# The rotational $g$ tensor: rotating nuclei and slipping electrons

The rotational $g$ tensor of a molecule is defined by the part of its rotational Hamiltonian that is linear in a uniform magnetic field $\mathbf B$:

$$H_Z=-\frac{\mu_N}{2}\sum_{\alpha,\beta}g_{\alpha\beta}\,(J_\alpha B_\beta+B_\beta J_\alpha),\qquad \mu_N=\frac{e\hbar}{2m_p}.\tag{1}$$

We use SI units with $e>0$, and $m_p$ and $m_e$ are the proton and electron masses. The total angular momentum is $\hbar\mathbf J$, so that $\mathbf J$ is dimensionless, while the electronic orbital angular momentum $\mathbf L$ has the dimension of $\hbar$. By (1), for rotation about the axis $\alpha$ the component of the magnetic moment along that axis is $\mu_Ng_{\alpha\alpha}J_\alpha$, so it has the sign of $J_\alpha$ when $g_{\alpha\alpha}$ is positive.

The origin is the centre of mass of the nuclei. Greek indices run over the principal axes $a,b,c$ of the nuclear frame, with moments of inertia $I_a\le I_b\le I_c$. Nucleus $n$ has charge $Z_ne$, mass $M_n$ and position $\mathbf r_n=(a_n,b_n,c_n)$. The field points along the laboratory $z$ axis and is described by the vector potential $\tfrac12\mathbf B\times\mathbf r$. Its components $B_\beta$ on the molecular axes depend on the orientation of the molecule and do not in general commute with $J_\alpha$, which is why the product in (1) is symmetrised.

Three premises hold throughout.

1. The nuclei form a rigid frame whose centre of mass is at rest. Nuclear spins are omitted.
2. The electronic Hamiltonian $H_e$ at fixed nuclei is real and independent of spin. Its eigenstates $|k\rangle$, with energies $E_k$, are chosen real, and the ground state $|0\rangle$ is a nondegenerate singlet.
3. Rotational and Zeeman energies are small compared with the excitation energies $E_k-E_0$ and are dropped beside them. The $g$ tensor is calculated to leading order in $m_e/m_p$.

## Problem 1. The bare nuclear frame

*Find the Hamiltonian of the rigid frame of nuclei in the field, and read off its $g$ tensor.*

**Solution.** At angular velocity $\boldsymbol\Omega$, nucleus $n$ moves with velocity $\boldsymbol\Omega\times\mathbf r_n$. The field adds to the Lagrangian the charge times the scalar product of velocity and vector potential:

$$\frac{Z_ne}{2}(\boldsymbol\Omega\times\mathbf r_n)\cdot(\mathbf B\times\mathbf r_n)=\frac{Z_ne}{2}\left[r_n^2\,\boldsymbol\Omega\cdot\mathbf B-(\boldsymbol\Omega\cdot\mathbf r_n)(\mathbf B\cdot\mathbf r_n)\right].$$

Summing over the nuclei gives

$$\mathcal L=\frac12\sum_\alpha I_\alpha\Omega_\alpha^2+\frac e2\sum_{\alpha,\beta}\Omega_\alpha Q_{\alpha\beta}B_\beta,\qquad Q_{\alpha\beta}=\sum_nZ_n\left(r_n^2\delta_{\alpha\beta}-r_{n\alpha}r_{n\beta}\right).$$

The canonical angular momentum of the frame is $R_\alpha=\partial\mathcal L/\partial\Omega_\alpha=I_\alpha\Omega_\alpha+\tfrac e2(Q\mathbf B)_\alpha$. The Hamiltonian $\mathbf R\cdot\boldsymbol\Omega-\mathcal L$ is therefore

$$H_N=\sum_\alpha\frac{\left[R_\alpha-\tfrac e2(Q\mathbf B)_\alpha\right]^2}{2I_\alpha}.\tag{2}$$

Without electrons $\mathbf R=\hbar\mathbf J$. The cross term of the square then has the form (1), with

$$g^{\rm nuc}_{\alpha\beta}=\frac{m_pQ_{\alpha\beta}}{I_\alpha},\qquad g^{\rm nuc}_{aa}=\frac{m_p\sum_nZ_n(b_n^2+c_n^2)}{\sum_nM_n(b_n^2+c_n^2)}.\tag{3}$$

Each diagonal element is thus a mean of the ratios $Z_nm_p/M_n$, weighted by the share of each nucleus in the moment of inertia, and is positive.

## Problem 2. Coupling the electrons to the rotation and the field

*Add the electrons, isolate the terms that mix electronic states, and show that these terms vanish in first order.*

**Solution.** An electron has charge $-e$. Its kinetic energy $(\mathbf p+\tfrac e2\mathbf B\times\mathbf r)^2/2m_e$ contains the linear term $(e/2m_e)\,\mathbf B\cdot(\mathbf r\times\mathbf p)$. The total angular momentum is now shared between frame and electrons, so $\mathbf R=\hbar\mathbf J-\mathbf L$ in (2). Apart from an electronic term quadratic in the field,

$$H=H_e+\sum_\alpha\frac{\left[\hbar J_\alpha-L_\alpha-\tfrac e2(Q\mathbf B)_\alpha\right]^2}{2I_\alpha}+\frac{e}{2m_e}\mathbf B\cdot\mathbf L.$$

The operators $L_\alpha$ act on the electron coordinates in the molecular frame. They commute with $J_\beta$ and $B_\beta$, which act on the orientation angles.

Expanding the square produces two terms that premise 3 removes. One is $\sum_\alpha L_\alpha^2/2I_\alpha$, a correction to $H_e$ that is inversely proportional to the nuclear masses. The other is $(e/2m_p)\sum_{\alpha,\beta} g^{\rm nuc}_{\alpha\beta}L_\alpha B_\beta$, which carries a factor $m_e/m_p$ relative to the electronic Zeeman term. To first order in the field there remains

$$H=H_e+H_{\rm rot}+H_Z^{\rm nuc}+V,\qquad H_{\rm rot}=\sum_\alpha A_\alpha J_\alpha^2,\qquad A_\alpha=\frac{\hbar^2}{2I_\alpha}.$$

Here $H_Z^{\rm nuc}$ is (1) with the tensor (3), and

$$V=\sum_\alpha L_\alpha X_\alpha,\qquad X_\alpha=\frac{eB_\alpha}{2m_e}-\frac{\hbar J_\alpha}{I_\alpha}.\tag{4}$$

Rotation and field thus perturb the electrons through the same operator $\mathbf L$.

In the coordinate representation $L_\alpha$ is $i$ times a real operator, so its matrix elements between real states are imaginary. A diagonal element of a Hermitian operator is also real. Hence $\langle0|L_\alpha|0\rangle=0$, and $V$ has no first-order effect in the electronic ground state.

## Problem 3. The electronic term and the full tensor

*Eliminate the excited electronic states in second order and obtain $g_{\alpha\beta}$.*

**Solution.** By premise 3 the energy denominators are purely electronic. Second-order perturbation theory for the set of rotational states belonging to $|0\rangle$ then gives the effective operator

$$H^{(2)}=-\sum_{\alpha,\beta}S_{\alpha\beta}X_\alpha X_\beta,\qquad S_{\alpha\beta}=\sum_{k\ne0}\frac{\langle0|L_\alpha|k\rangle\langle k|L_\beta|0\rangle}{E_k-E_0},\tag{5}$$

where the sum includes any continuum. Each numerator is a product of two imaginary numbers, so $S$ is real. Hermiticity gives $S_{\beta\alpha}=S_{\alpha\beta}^*$, so $S$ is also symmetric.

Insert $X_\alpha$ from (4). The terms with one factor of $\mathbf J$ and one of $\mathbf B$ are

$$H_Z^{\rm el}=+\frac{e\hbar}{2m_e}\sum_{\alpha,\beta}\frac{S_{\alpha\beta}}{I_\alpha}\,(J_\alpha B_\beta+B_\beta J_\alpha).$$

Comparison with (1) gives $g^{\rm el}_{\alpha\beta}=-2m_pS_{\alpha\beta}/(m_eI_\alpha)$. The terms of (5) quadratic in $\mathbf B$ do not belong to (1). Those quadratic in $\mathbf J$ change $A_\alpha$ by the fraction $-2S_{\alpha\alpha}/I_\alpha=(m_e/m_p)\,g^{\rm el}_{\alpha\alpha}$ and are dropped under premise 3.

Adding the nuclear part gives $g_{\alpha\beta}=(m_p/I_\alpha)(Q_{\alpha\beta}-2S_{\alpha\beta}/m_e)$. The diagonal elements are

$$\boxed{\,g_{aa}=\frac{m_p}{I_a}\sum_nZ_n(b_n^2+c_n^2)-\frac{2m_p}{m_eI_a}\sum_{k\ne0}\frac{|\langle0|L_a|k\rangle|^2}{E_k-E_0}\,}\tag{6}$$

and its cyclic permutations in $a,b,c$. Every denominator is positive, so the electronic term is negative or zero. The sign of $g_{aa}$ is the sign of $Q_{aa}-2S_{aa}/m_e$.

## Problem 4. Electronic slip

*(a) Show that $2S_{aa}$ is the moment of inertia with which the electrons follow a rotation about $a$, and compare it with the value for rigid rotation. (b) Evaluate $S$ for one electron in a harmonic well fixed in the frame, with centre $\mathbf d$ and frequencies $\omega_1,\omega_2,\omega_3$ along three perpendicular axes.*

**Solution.** (a) Let the frame turn at a constant small rate $\Omega$ about $a$, with no field. In the co-rotating frame the electronic Hamiltonian is $H_e-\Omega L_a$, and its ground state to first order is

$$|0\rangle+\Omega\sum_{k\ne0}|k\rangle\,\frac{\langle k|L_a|0\rangle}{E_k-E_0}.$$

In this state $\langle L_a\rangle=2S_{aa}\Omega$, which identifies $2S_{aa}$ as the electronic moment of inertia. With $\Omega=\hbar J_a/I_a$, the magnetic moment $-(e/2m_e)\langle L_a\rangle$ equals $g^{\rm el}_{aa}\mu_NJ_a$, in agreement with (6).

An electron cloud turning rigidly would have the moment of inertia $m_e\langle\rho_a^2\rangle$, where $\langle\rho_a^2\rangle=\langle0|\sum_j(b_j^2+c_j^2)|0\rangle$ and $j$ counts the electrons. Define the slip as the difference $W_a=\langle\rho_a^2\rangle-2S_{aa}/m_e$. Then (6) reads

$$g_{aa}=\frac{m_p}{I_a}\left[Q_{aa}-\langle\rho_a^2\rangle+W_a\right].$$

The first two terms describe the whole charge distribution turning as a rigid body, and the third corrects for the slip. If $H_e$ commutes with $L_a$, the nondegenerate ground state obeys $L_a|0\rangle=0$. In that case $S_{aa}=0$ and the slip is complete.

(b) Write $\mathbf r=\mathbf d+\mathbf u$ and use the axes of the well, so that

$$L_1=d_2p_3-d_3p_2+u_2p_3-u_3p_2.$$

In terms of ladder operators, $u_i=\sigma_i(\hat a_i+\hat a_i^\dagger)$ and $p_i=(i\hbar/2\sigma_i)(\hat a_i^\dagger-\hat a_i)$, where $\sigma_i^2=\hbar/2m_e\omega_i$ is the ground-state variance. With $|1_i\rangle$ denoting one quantum in mode $i$,

$$L_1|0\rangle=\frac{i\hbar}{2}\left[\frac{d_2}{\sigma_3}|1_3\rangle-\frac{d_3}{\sigma_2}|1_2\rangle+\left(\frac{\sigma_2}{\sigma_3}-\frac{\sigma_3}{\sigma_2}\right)|1_21_3\rangle\right].$$

The three excitation energies are $\hbar\omega_3$, $\hbar\omega_2$ and $\hbar(\omega_2+\omega_3)$. Using $\hbar\omega_i=\hbar^2/2m_e\sigma_i^2$ in (5) gives

$$\frac{2S_{11}}{m_e}=d_2^2+d_3^2+\lambda_1,\qquad \lambda_1=\frac{(\sigma_2^2-\sigma_3^2)^2}{\sigma_2^2+\sigma_3^2}=\frac{\hbar(\omega_2-\omega_3)^2}{2m_e\omega_2\omega_3(\omega_2+\omega_3)},\tag{7}$$

with $\lambda_2$ and $\lambda_3$ defined cyclically.

For rotation about a general unit vector $\mathbf n$, the part of $\mathbf n\cdot\mathbf L$ that creates one quantum is $(\mathbf n\times\mathbf d)\cdot\mathbf p$. The two-quantum parts of $L_1$, $L_2$ and $L_3$ lead to three different states and give no cross terms. Therefore

$$\frac{2}{m_e}\,\mathbf n\cdot S\,\mathbf n=|\mathbf n\times\mathbf d|^2+\sum_{i=1}^3n_i^2\lambda_i.\tag{8}$$

The rigid value for axis 1 is $d_2^2+d_3^2+\sigma_2^2+\sigma_3^2$, so the slip is $W_1=4\sigma_2^2\sigma_3^2/(\sigma_2^2+\sigma_3^2)$. The centre of the cloud follows the frame without slip. The rotation of the cloud about its own centre carries the fraction $[(\omega_2-\omega_3)/(\omega_2+\omega_3)]^2$ of its rigid moment of inertia. In an isotropic well all $\lambda_i$ vanish, and the electron enters (6) as a point charge $-e$ at $\mathbf d$.

## Problem 5. The first-order Zeeman energy

*Let $|J\tau M\rangle$ be an eigenstate of $H_{\rm rot}$, where $M$ is the eigenvalue of $J_z$ and $\tau$ distinguishes the levels of given $J$. Assume that the level has no degeneracy other than that in $M$, and that the Zeeman energy is small compared with its distance from other levels. Find the shift linear in $B$, and specialise to a linear rotor.*

**Solution.** Let $\mathbf e_\beta$ be the unit vector along the molecular axis $\beta$, so that $B_\beta=B\,(\mathbf e_\beta)_z$ and $J_\beta=\mathbf J\cdot\mathbf e_\beta$. Because $J_\alpha$ commutes with $\mathbf J^2$, the expectation value of (1) involves the matrix elements of $B_\beta$ between states of the same $J$. For these the projection theorem for the vector operator $\mathbf e_\beta$ gives, when $J\ge1$,

$$B_\beta\;\to\;B\,\frac{J_zJ_\beta}{J(J+1)}.$$

The laboratory component $J_z$ commutes with the molecular components $J_\alpha$, so

$$E^{(1)}=-\frac{\mu_NBM}{J(J+1)}\sum_{\alpha,\beta}g_{\alpha\beta}\,\tfrac12\langle J_\alpha J_\beta+J_\beta J_\alpha\rangle.$$

A half turn of the molecular axes about $\alpha$ leaves $J_\alpha$ unchanged and reverses the other two components. It leaves $H_{\rm rot}$ invariant, so a nondegenerate state goes into itself up to a sign. For $\beta\ne\alpha$ the operator $J_\alpha J_\beta+J_\beta J_\alpha$ changes sign, and its expectation value is therefore zero. The result is

$$\boxed{\,E^{(1)}=-g_{J\tau}\,\mu_NBM,\qquad g_{J\tau}=\sum_\alpha g_{\alpha\alpha}\frac{\langle J_\alpha^2\rangle}{J(J+1)}\,}\tag{9}$$

The weights $\langle J_\alpha^2\rangle/J(J+1)$ are nonnegative and add up to one, so $g_{J\tau}$ lies between the smallest and the largest $g_{\alpha\alpha}$. The level splits into $2J+1$ equally spaced components. A state with $J=0$ is annihilated by every $J_\alpha$ and has no first-order shift.

In a linear rotor the frame has no angular momentum about its axis $a$, and that axis is omitted from the sums. Axial symmetry gives $g_{bb}=g_{cc}=g$, and $\langle J_b^2+J_c^2\rangle=J(J+1)$. Equation (9) becomes $E^{(1)}=-g\mu_NBM$, with the same $g$ for every $J$.

## Problem 6. The weights of an asymmetric top

*For $A_a>A_b>A_c$, find the level $g$ factors for $J=1$ and $J=2$.*

**Solution.** By the Hellmann–Feynman theorem, $\langle J_\alpha^2\rangle=\partial E/\partial A_\alpha$, where $E$ is the eigenvalue of $H_{\rm rot}$. In the basis $|J,K\rangle$ of eigenstates of $J_a$, with a suitable choice of phases, the nonzero matrix elements are

$$\langle K|H_{\rm rot}|K\rangle=A_aK^2+\tfrac12(A_b+A_c)\left[J(J+1)-K^2\right],$$

$$\langle K\pm2|H_{\rm rot}|K\rangle=\tfrac14(A_b-A_c)\sqrt{\left[J(J+1)-K(K\pm1)\right]\left[J(J+1)-(K\pm1)(K\pm2)\right]}.$$

Levels are labelled $J_{K_aK_c}$, where $K_a$ and $K_c$ are the magnitudes of the projection on the symmetry axis in the limits $A_b=A_c$ and $A_a=A_b$. Forming sums and differences of $|K\rangle$ and $|-K\rangle$ diagonalises the matrix for $J=1$ and isolates three of the five levels for $J=2$:

| Level | $E$ | $g_{J\tau}$ |
|---|---|---|
| $1_{01}$ | $A_b+A_c$ | $(g_{bb}+g_{cc})/2$ |
| $1_{11}$ | $A_a+A_c$ | $(g_{aa}+g_{cc})/2$ |
| $1_{10}$ | $A_a+A_b$ | $(g_{aa}+g_{bb})/2$ |
| $2_{12}$ | $A_a+A_b+4A_c$ | $(g_{aa}+g_{bb}+4g_{cc})/6$ |
| $2_{11}$ | $A_a+4A_b+A_c$ | $(g_{aa}+4g_{bb}+g_{cc})/6$ |
| $2_{21}$ | $4A_a+A_b+A_c$ | $(4g_{aa}+g_{bb}+g_{cc})/6$ |

The other two levels come from $K=0$ and the symmetric combination of $K=\pm2$. Their block has diagonal elements $3(A_b+A_c)$ and $4A_a+A_b+A_c$, and off-diagonal element $\sqrt3\,(A_b-A_c)$. Define

$$T=A_a+A_b+A_c,\qquad D=\sqrt{A_a^2+A_b^2+A_c^2-A_aA_b-A_bA_c-A_cA_a}.$$

The eigenvalues and their derivatives are then

$$E=2T\pm2D,\qquad \langle J_\alpha^2\rangle=2\pm\frac{3A_\alpha-T}{D},\tag{10}$$

with the upper sign for $2_{20}$ and the lower for $2_{02}$.

The three $J=1$ factors determine the three diagonal elements. For example, $g_{aa}=g(1_{11})+g(1_{10})-g(1_{01})$.

## Problem 7. The $g$ tensor of a model H₂O molecule

*Take nuclei with charge numbers 8, 1, 1 and masses $m_{\rm O}$ = 15.995 amu and $m_{\rm H}$ = 1.008 amu. Assume a bent frame with two bonds of length $r$ = 0.96 Å at an angle $2\varphi$ = 105°. Treat the ten electrons as independent particles, each in its own harmonic well, without exchange. Six are assumed to sit in isotropic wells centred on the oxygen nucleus. Two sit on each bond, in wells centred at an assumed fraction $f$ = 0.3 of the way from O to H. For the bond wells assume $\hbar\omega_1$ = 10 eV along the bond, $\hbar\omega_2$ = 20 eV across it in the molecular plane, and $\hbar\omega_3$ = 15 eV normal to the plane. Find the $g$ tensor of this model.*

**Solution.** Put $b$ along the bisector of the bond angle and $c$ normal to the plane. The two mirror planes of the model make the inertia tensor, $Q$ and $S$ diagonal in these axes. With $s=r\sin\varphi$ and $t=r\cos\varphi$, the oxygen nucleus lies at $(0,-\delta,0)$ and the protons at $(\pm s,\,t-\delta,\,0)$. The centre-of-mass condition gives $\delta=2m_{\rm H}t/(2m_{\rm H}+m_{\rm O})$, which is 0.0654 Å. The moments of inertia are

$$I_a=\frac{2m_{\rm H}m_{\rm O}}{2m_{\rm H}+m_{\rm O}}\,t^2,\qquad I_b=2m_{\rm H}s^2,\qquad I_c=I_a+I_b,$$

and the nuclear charge moments are

$$Q_{aa}=8\delta^2+2(t-\delta)^2,\qquad Q_{bb}=2s^2,\qquad Q_{cc}=Q_{aa}+Q_{bb}.$$

Excitations of different electrons are orthogonal, so their contributions (8) add. Write the total as $2S_{\alpha\alpha}/m_e=P_\alpha+\Lambda_\alpha$, where $P_\alpha$ comes from the positions of the wells and $\Lambda_\alpha$ from their anisotropy. The bond wells are centred at $(\pm fs,\,ft-\delta,\,0)$, so

$$P_a=6\delta^2+4(ft-\delta)^2,\qquad P_b=4f^2s^2,\qquad P_c=P_a+P_b.$$

Axis 1 of a bond well points along $(\pm\sin\varphi,\cos\varphi,0)$ and axis 3 along $c$, so

$$\Lambda_a=4(\lambda_1\sin^2\varphi+\lambda_2\cos^2\varphi),\qquad \Lambda_b=4(\lambda_1\cos^2\varphi+\lambda_2\sin^2\varphi),\qquad \Lambda_c=4\lambda_3.$$

Equation (7) gives $\lambda_1$ = 0.00907 Å², $\lambda_2$ = 0.0254 Å² and $\lambda_3$ = 0.0635 Å². Equation (6) takes the form $g_{\alpha\alpha}=m_p(Q_{\alpha\alpha}-P_\alpha-\Lambda_\alpha)/I_\alpha$, with these values for the model:

| Axis | $I_\alpha$ (amu Å²) | $Q_{\alpha\alpha}$ (Å²) | $P_\alpha$ (Å²) | $\Lambda_\alpha$ (Å²) | $g^{\rm nuc}_{\alpha\alpha}$ | $g^{\rm el}_{\alpha\alpha}$ | $g_{\alpha\alpha}$ |
|---|---|---|---|---|---|---|---|
| $a$ | 0.611 | 0.573 | 0.074 | 0.060 | 0.944 | -0.222 | 0.722 |
| $b$ | 1.169 | 1.160 | 0.209 | 0.077 | 0.999 | -0.247 | 0.753 |
| $c$ | 1.781 | 1.733 | 0.283 | 0.254 | 0.980 | -0.304 | 0.677 |

The moments confirm the labelling $I_a<I_b<I_c$. The oxygen nucleus lies on the $b$ axis, so $g^{\rm nuc}_{bb}=m_p/m_{\rm H}$. For the other two axes its smaller ratio of charge to mass lowers the weighted mean (3).

The nuclear term outweighs the electronic term on each axis, and the three components are positive and unequal, with $g_{bb}>g_{aa}>g_{cc}$. To see why $g_{cc}$ lies below both of the others, note that for each of $I$, $Q$ and $P$ the $c$ value is the sum of the $a$ and $b$ values. It follows that

$$g_{cc}=\frac{I_ag_{aa}+I_bg_{bb}}{I_a+I_b}-\frac{4m_p}{I_c}(\lambda_3-\lambda_1-\lambda_2).$$

The first term is 0.742 and lies between $g_{aa}$ and $g_{bb}$. The anisotropy of the bond wells subtracts 0.066 from it and so brings $g_{cc}$ below both.

The three components $g_{aa}$, $g_{bb}$ and $g_{cc}$ are compared in the figure as functions of the position $f$ of the bond wells, with the frame and the well frequencies held fixed. Their order at the assumed $f$ = 0.3 does not hold for every $f$: $g_{aa}$ is the smallest when the wells are close to the oxygen nucleus and the largest when they are far out along the bonds. As the wells approach the protons the electronic term overtakes the nuclear term, and all three components turn negative, $g_{cc}$ first at $f$ = 0.67 and $g_{aa}$ last at $f$ = 0.71.

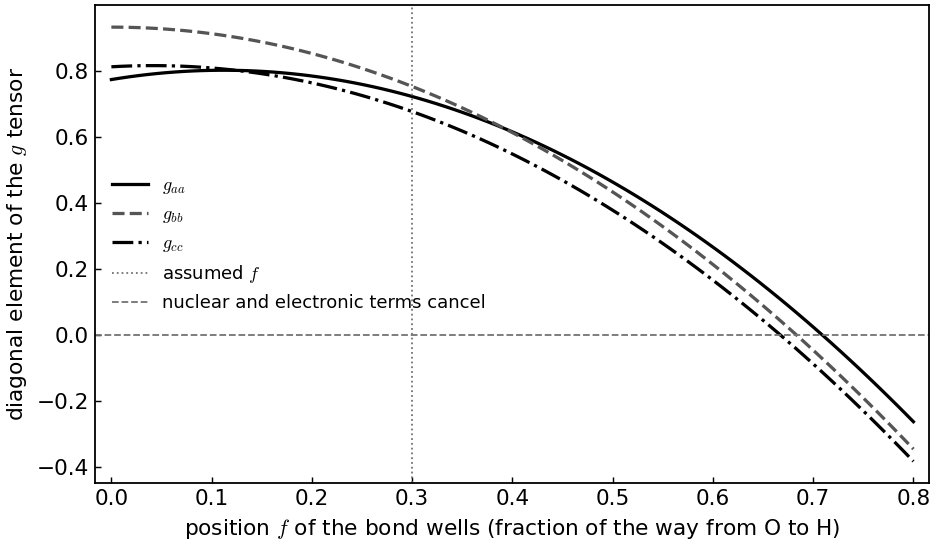

## Problem 8. Zeeman splittings of the model H₂O molecule

*For the model of Problem 7, find the $g$ factors of the levels with $J=1$ and $J=2$, and the spacing of their $M$ components at $B$ = 1 T. Check the weak-field condition of Problem 5.*

**Solution.** The rotational constants $A_a/h$, $A_b/h$ and $A_c/h$ are 826.5, 432.2 and 283.8 GHz. By (10), the weights of the axes $a,b,c$ are 0.012, 0.418 and 0.570 in the level $2_{02}$, and 0.655, 0.249 and 0.096 in the level $2_{20}$. The other weights are the fractions found in Problem 6.

By (9), adjacent $M$ components are separated in frequency by $\Delta\nu=g_{J\tau}\mu_NB/h$, where $\mu_NB/h$ = 7.623 MHz.

| Level | $E/h$ (GHz) | $g_{J\tau}$ | $\Delta\nu$ (MHz) |
|---|---|---|---|
| $1_{01}$ | 716 | 0.715 | 5.45 |
| $1_{11}$ | 1110 | 0.699 | 5.33 |
| $1_{10}$ | 1259 | 0.738 | 5.62 |
| $2_{02}$ | 2113 | 0.709 | 5.40 |
| $2_{12}$ | 2394 | 0.697 | 5.31 |
| $2_{11}$ | 2839 | 0.735 | 5.60 |
| $2_{21}$ | 4022 | 0.720 | 5.49 |
| $2_{20}$ | 4057 | 0.725 | 5.53 |

Since $B_\beta$ is proportional to a component of a vector operator, $H_Z$ changes $J$ by at most one, and the levels to be checked are those with $J\le3$. The smallest interval among the levels with $J\le2$ is 34.6 GHz. The lowest eigenvalue of the $J=3$ matrix of Problem 6 lies 76.9 GHz above $2_{20}$. The largest Zeeman shift of a tabulated level is 11.2 MHz, less than a thousandth of either interval, so the weak-field condition is met.

Every $g_{J\tau}$ of the model is positive, so the component $M=J$ lies lowest in each level. Among the tabulated levels the spacing is largest in $1_{10}$. Among those with $J=2$ it is largest in $2_{11}$, which has two thirds of its weight on the $b$ axis, and smallest in $2_{12}$, which has two thirds on the $c$ axis. The spacings of these two levels differ by $(g_{bb}-g_{cc})\mu_NB/2h$, which is 0.290 MHz.